# Where a band's electrons sit: band representations of the 1D inversion group

Two parities per band determine the centre of its localized orbitals in a chain with inversion symmetry. The derivation below first lists the four building blocks of such bands, then proves that the parities fix the centre, and finally applies both results to a chain of dimers.

## 1. Premises and conventions

- The chain has period $a$. The translation $T$ moves every state by $+a$, and $I$ is inversion about $x=0$. They obey $I^2=1$ and $IT=T^{-1}I$.
- Spin is left out. Orbitals are orthonormal and finite in number per cell, and hopping has finite range.
- Bloch states satisfy $T|\psi_k\rangle=e^{-ika}|\psi_k\rangle$, with $k$ and $k+2\pi/a$ equivalent.
- The position operator obeys $IxI=-x$ and $T^{-1}xT=x+a$.

Inversion sends $k$ to $-k$. It therefore maps $k=0$ to itself, and $k=\pi/a$ to the equivalent point $-\pi/a$. At these two points a nondegenerate Bloch state is an eigenstate of $I$ with eigenvalue $+1$ or $-1$, its parity. We write the pair of parities as $(\xi_0,\xi_\pi)$.

A **band representation** is the action of $T$ and $I$ on a set of localized orbitals that is closed under both operations. It is **elementary** if it cannot be split into smaller band representations by recombining the orbitals locally.

## 2. The four elementary band representations

**Possible centres.** The inversions in the group are $T^jI$, which send $x$ to $ja-x$ and leave $x=ja/2$ fixed. Up to translation there are two such points, $x=0$ and $x=a/2$. At each one, the operations fixing the point are the identity and one inversion. That inversion squares to one, so orbitals there can be chosen even or odd.

**Bloch parities.** Let $|g_0\rangle$ be centred at $q=ma/2$ with $m=0$ or $1$, and let it have parity $\eta=\pm1$ about its own centre:

$$T^mI|g_0\rangle=\eta|g_0\rangle .$$

With $|g_n\rangle=T^n|g_0\rangle$, this gives

$$I|g_n\rangle=T^{-n}I|g_0\rangle=\eta\,T^{-n-m}|g_0\rangle=\eta|g_{-n-m}\rangle .$$

For the Bloch sum $|k\rangle=\sum_n e^{ikna}|g_n\rangle$, set $l=-n-m$:

$$I|k\rangle=\eta\sum_l e^{-ik(l+m)a}|g_l\rangle=\eta\,e^{-ikma}|-k\rangle .$$

Hence $\xi_0=\eta$ and $\xi_\pi=\eta(-1)^m$:

| Orbital | Centre | Parity at $k=0$ | Parity at $k=\pi/a$ |
|---|---|---|---|
| even | $0$ | $+$ | $+$ |
| odd | $0$ | $-$ | $-$ |
| even | $a/2$ | $+$ | $-$ |
| odd | $a/2$ | $-$ | $+$ |

Each row has one orbital per cell, so it cannot be split further. The four parity pairs differ, so the four representations are inequivalent.

**Why there are no more.** An orbital at any other point $x_0$ comes with its inversion partner at $-x_0$. Their sum and difference are an even and an odd orbital centred at $0$. This set therefore splits into the first two rows. Pairing the orbital at $x_0$ with the one at $a-x_0$ instead gives an even and an odd orbital centred at $a/2$, and hence the last two rows. In terms of parity pairs,

$$(+,+)\oplus(-,-)=(+,-)\oplus(-,+).$$

Both sides contain one even and one odd state at each of the two special points. A two-site cell can thus supply bands of either kind.

## 3. From parities back to the Wannier centre

Section 2 went from orbitals to parities. We now need the converse: a single band, separated by a gap from all others at every $k$, comes from an orbital whose centre its parities determine.

**A smooth, periodic phase choice.** Let $u(k)$ be the vector of orbital amplitudes of the band, in the convention where all orbitals of cell $n$ carry the factor $e^{ikna}$. The band projector $P(k)$ is smooth and periodic because the gap is open. Solve $\partial_k u=[\partial_kP,P]u$, starting from a normalized vector in the band. The solution stays normalized and in the band. Since $P$ is periodic, $u(k+2\pi/a)$ solves the same equation and lies in the same one-dimensional space. It therefore equals $e^{i\gamma}u(k)$ with constant $\gamma$. Multiplying $u(k)$ by $e^{-i\gamma ka/2\pi}$ makes it periodic as well as smooth.

**The inversion phase.** In this choice

$$I|\psi_k\rangle=s(k)|\psi_{-k}\rangle,\qquad |s(k)|=1 .$$

Applying $I$ twice gives $s(k)s(-k)=1$. Write $s(k)=\xi_0e^{-i\varphi(k)}$ with $\varphi$ continuous and $\varphi(0)=0$. Then $\varphi(k)+\varphi(-k)$ is a multiple of $2\pi$, is continuous, and vanishes at $k=0$. So $\varphi$ is odd.

Periodicity of $s$ gives $\varphi(k+2\pi/a)=\varphi(k)+2\pi N$ with integer $N$. At $k=-\pi/a$, oddness turns this into $\varphi(\pi/a)=\pi N$, so

$$\xi_0\xi_\pi=(-1)^N .$$

**Straightening the phase.** Multiply $|\psi_k\rangle$ by $e^{i\theta(k)}$ with $\theta(k)=[\varphi(k)-Nka]/2$. This $\theta$ is smooth, periodic and odd. The new inversion phase is

$$s'(k)=e^{i[\theta(k)-\theta(-k)]}s(k)=\xi_0e^{-iNka}.$$

**The Wannier functions.** With the new Bloch states $|\psi'_k\rangle$, define

$$|W_R\rangle=\frac{a}{2\pi}\int_{-\pi/a}^{\pi/a}e^{-ikRa}|\psi'_k\rangle\,dk .$$

They are orthonormal, and $T|W_R\rangle=|W_{R+1}\rangle$. Because the integrand is smooth and periodic, their amplitudes decay faster than any power of distance, and the mean position exists. Inversion gives

$$I|W_R\rangle=\xi_0|W_{-R-N}\rangle .$$

Let $x_W=\langle W_0|x|W_0\rangle$. The mean position in $|W_{-N}\rangle$ is $x_W-Na$ by translation and $-x_W$ by inversion. Therefore

$$\boxed{\,x_W=\frac{Na}{2},\qquad (-1)^N=\xi_0\xi_\pi\,}$$

Equal parities put the centre at $0$, and unequal parities put it at $a/2$, in each case up to whole periods. Since $T^NI|W_0\rangle=\xi_0|W_0\rangle$, the parity of the Wannier function about its own centre is $\xi_0$. Every isolated band of this chain is thus one of the four rows of Section 2.

## 4. The dimer chain

Place site $A_n$ at $na-d$ and site $B_n$ at $na+d$, with $0<d<a/2$. Each site has one orbital, and inversion exchanges $A_n$ with $B_{-n}$. The two site energies are then equal, and we set them to zero. The real hopping $v$ joins $A_n$ to $B_n$ across $x=na$. The real hopping $w$ joins $B_n$ to $A_{n+1}$ across $x=(n+1/2)a$. This is the Su–Schrieffer–Heeger (SSH) model.

In a Bloch state, $A_n$ receives $v$ from $B_n$ and $we^{-ika}$ from $B_{n-1}$. The off-diagonal element is thus $v+we^{-ika}$, and

$$H(k)=(v+w\cos ka)\,\sigma_x+w\sin ka\,\sigma_y .$$

Inversion acts on the amplitudes as $\sigma_x$. Because $\sigma_x\sigma_y\sigma_x=-\sigma_y$, we have $\sigma_xH(k)\sigma_x=H(-k)$, as required.

**Energies and gap.** Squaring $H$ gives

$$E_\pm=\pm\sqrt{v^2+w^2+2vw\cos ka}.$$

The smallest value of the root is $\big||v|-|w|\big|$. It is reached at $k=\pi/a$ for $vw>0$ and at $k=0$ for $vw<0$. If one hopping vanishes, the bands are flat and the same value holds. The gap is

$$E_g=2\big||v|-|w|\big| .$$

**Parities.** At the two special points $H(0)=(v+w)\sigma_x$ and $H(\pi/a)=(v-w)\sigma_x$. The lower state has the $\sigma_x$ eigenvalue that makes the energy negative:

$$(\xi_0,\xi_\pi)=\big(-\mathrm{sgn}(v+w),\,-\mathrm{sgn}(v-w)\big).$$

There are two cases with an open gap:

- For $|v|>|w|$, both sums have the sign of $v$. Both parities are $-\mathrm{sgn}\,v$, and the centre is $x=0$.
- For $|w|>|v|$, the signs are $\mathrm{sgn}\,w$ and $-\mathrm{sgn}\,w$. The parities are $(-\mathrm{sgn}\,w,+\mathrm{sgn}\,w)$, and the centre is $x=a/2$.

The electron state is centred on the bond with the stronger hopping. The upper band has the opposite parity at each special point, so the two bands together match the two-site sum in Section 2.

## 5. A direct check of the centre

The same answer follows from the wave function without using parities. Put $\beta=ka$ and

$$e^{i\chi(\beta)}=\frac{v+we^{i\beta}}{|v+we^{i\beta}|},\qquad u=\frac{1}{\sqrt2}\begin{pmatrix}1\\-e^{i\chi}\end{pmatrix}.$$

Direct multiplication gives $Hu=E_-u$. This $u$ is smooth and periodic while the gap is open.

In the Wannier function, multiplication by the cell position $na$ becomes $i\partial_k$ acting on $u$, after integration by parts. The offsets $-d$ and $+d$ cancel because both sites carry weight $1/2$ at every $k$. Since $iu^\dagger\partial_\beta u=-\tfrac12\,d\chi/d\beta$,

$$x_W=-\frac{a}{4\pi}\int_{-\pi}^{\pi}\frac{d\chi}{d\beta}\,d\beta,\qquad
\frac{d\chi}{d\beta}=\frac{w(w+v\cos\beta)}{v^2+w^2+2vw\cos\beta}.$$

The integral counts the phase gained as $v+we^{i\beta}$ runs round a circle of radius $|w|$ centred at $v$. The circle encloses the origin if $|w|>|v|$, and the integral is then $2\pi$. Otherwise it is zero. So $x_W=-a/2$ or $0$, and $-a/2$ is equivalent to $a/2$.

## 6. The obstructed limit

Take $w=0$ as the reference limit. The lower-band orbital is $(|A_0\rangle-\mathrm{sgn}(v)|B_0\rangle)/\sqrt2$, centred at $0$. In the opposite limit, $v=0$, it is $(|B_0\rangle-\mathrm{sgn}(w)|A_1\rangle)/\sqrt2$, centred at $a/2$. Both limits have localized, inversion-symmetric orbitals. The second is called *obstructed* relative to the first because no continuous change can connect them while keeping both inversion symmetry and the gap.

To prove this, note that at a special point the parity is $\mathrm{Tr}(P\sigma_x)$. With an open gap, $P$ changes continuously. A continuous quantity restricted to $\pm1$ cannot change. Since the two limits have different values of $\xi_0\xi_\pi$, the gap must close at $k=0$ or $k=\pi/a$ on the way. In the SSH model this happens at $|v|=|w|$.

Inversion symmetry is essential to the obstruction. A site-energy difference $m\sigma_z$ changes sign under $\sigma_x$ and so breaks inversion. It gives $E_\pm=\pm\sqrt{v^2+w^2+2vw\cos ka+m^2}$, with a gap of at least $2|m|$. One can switch $m$ on, exchange the hopping strengths, and switch $m$ off again without closing the gap.

The labels depend on the origin. Inversion about $a/2$ is $TI$, and $T=-1$ at $k=\pi/a$, so moving the origin there reverses $\xi_\pi$ for every band. The separation $a/2$ between the two centres, taken up to whole periods, does not change.

## 7. How tightly the orbital holds to its bond

The symmetric Wannier function also has a calculable weight on the two sites of its central bond. Take $|v|>|w|$ and $r=w/v$. The other case follows by regrouping $B_n$ and $A_{n+1}$ into one cell, which exchanges $v$ and $w$.

Let $\eta(\beta)$ now denote the argument of $1+re^{i\beta}$. It is odd and lies between $-\pi/2$ and $\pi/2$. Then $e^{i\chi}=\mathrm{sgn}(v)e^{i\eta}$, and $\sigma_xu(k)=-\mathrm{sgn}(v)e^{i\eta}u(-k)$. Hence $\varphi=-\eta$ and $N=0$, and the recipe of Section 3 gives $\theta=-\eta/2$:

$$u'=\frac1{\sqrt2}\begin{pmatrix}e^{-i\eta/2}\\-\mathrm{sgn}(v)\,e^{i\eta/2}\end{pmatrix}.$$

The amplitudes on $A_0$ and $B_0$ have equal magnitude $f/\sqrt2$, where $f$ is the average of $e^{i\eta/2}$ over $\beta$. Using

$$e^{i\eta/2}=(1+re^{i\beta})^{1/4}(1+re^{-i\beta})^{-1/4},$$

expand both factors in binomial series, which converge for $|r|<1$. Averaging keeps the terms with equal powers:

$$f=\sum_{n=0}^{\infty}\binom{1/4}{n}\binom{-1/4}{n}r^{2n}
={}_2F_1\!\left(-\tfrac14,\tfrac14;1;r^2\right).$$

The weight on the central bond is $p=f^2$.

## 8. Numerical illustration: chlorine-vacancy dimers on Cu(100)

Consider a model row of vacancies in a chlorine layer on Cu(100). Each vacancy contributes one orbital, and the row obeys the premises of Section 4. The assumed period is 2 nm. The assumed hopping magnitudes are 70 meV on the strong bond and 30 meV on the weak bond, both with negative sign. The results belong to this model.

Two arrangements exchange the strong and weak bonds:

| Quantity | Arrangement 1 | Arrangement 2 |
|---|---|---|
| $v$ (meV) | −70 | −30 |
| $w$ (meV) | −30 | −70 |
| Lower-band parities | $(+,+)$ | $(+,-)$ |
| Orbital type | even at $0$ | even at $a/2$ |
| Wannier centre, within one period (nm) | 0 | 1.00 |
| Gap (meV) | 80.0 | 80.0 |

In both arrangements the lower band runs from −100 meV to −40.0 meV, measured from the vacancy level. The energies are identical, so the spectrum of the periodic chain does not tell the arrangements apart. The parity at $k=\pi/a$ does.

The ratio of weak to strong hopping is 0.429, which gives $f=$ 0.9880. The two vacancies of the strong bond therefore hold 97.6 % of the Wannier function's weight in either arrangement.

Now change both hoppings linearly from arrangement 1 to arrangement 2, with $\lambda$ running from 0 to 1. The difference $|v|-|w|$ is proportional to $1-2\lambda$, so the gap is its initial value times $|1-2\lambda|$. At $\lambda=1/4$ it is 40.0 meV. At $\lambda=1/2$ both hoppings equal −50.0 meV, and the gap closes at $k=\pi/a$. Beyond that point it reopens with the Wannier centre displaced by half a period, 1.00 nm.

The parameter $\lambda$ carries the two states at $k=\pi/a$, even and odd about $x=0$, through the energies plotted here, with the hopping magnitudes at the two ends fixed at 70 and 30 meV. The levels cross at $\lambda=1/2$. The lower state is even before the crossing and odd after it, which is the change of parity that moves the Wannier centre.

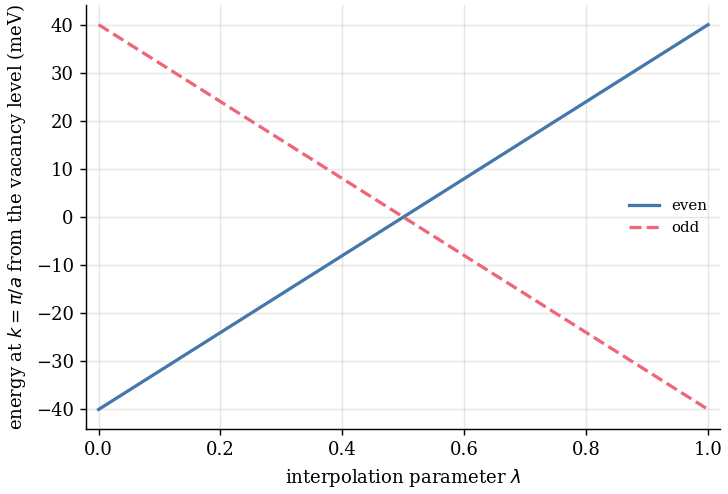

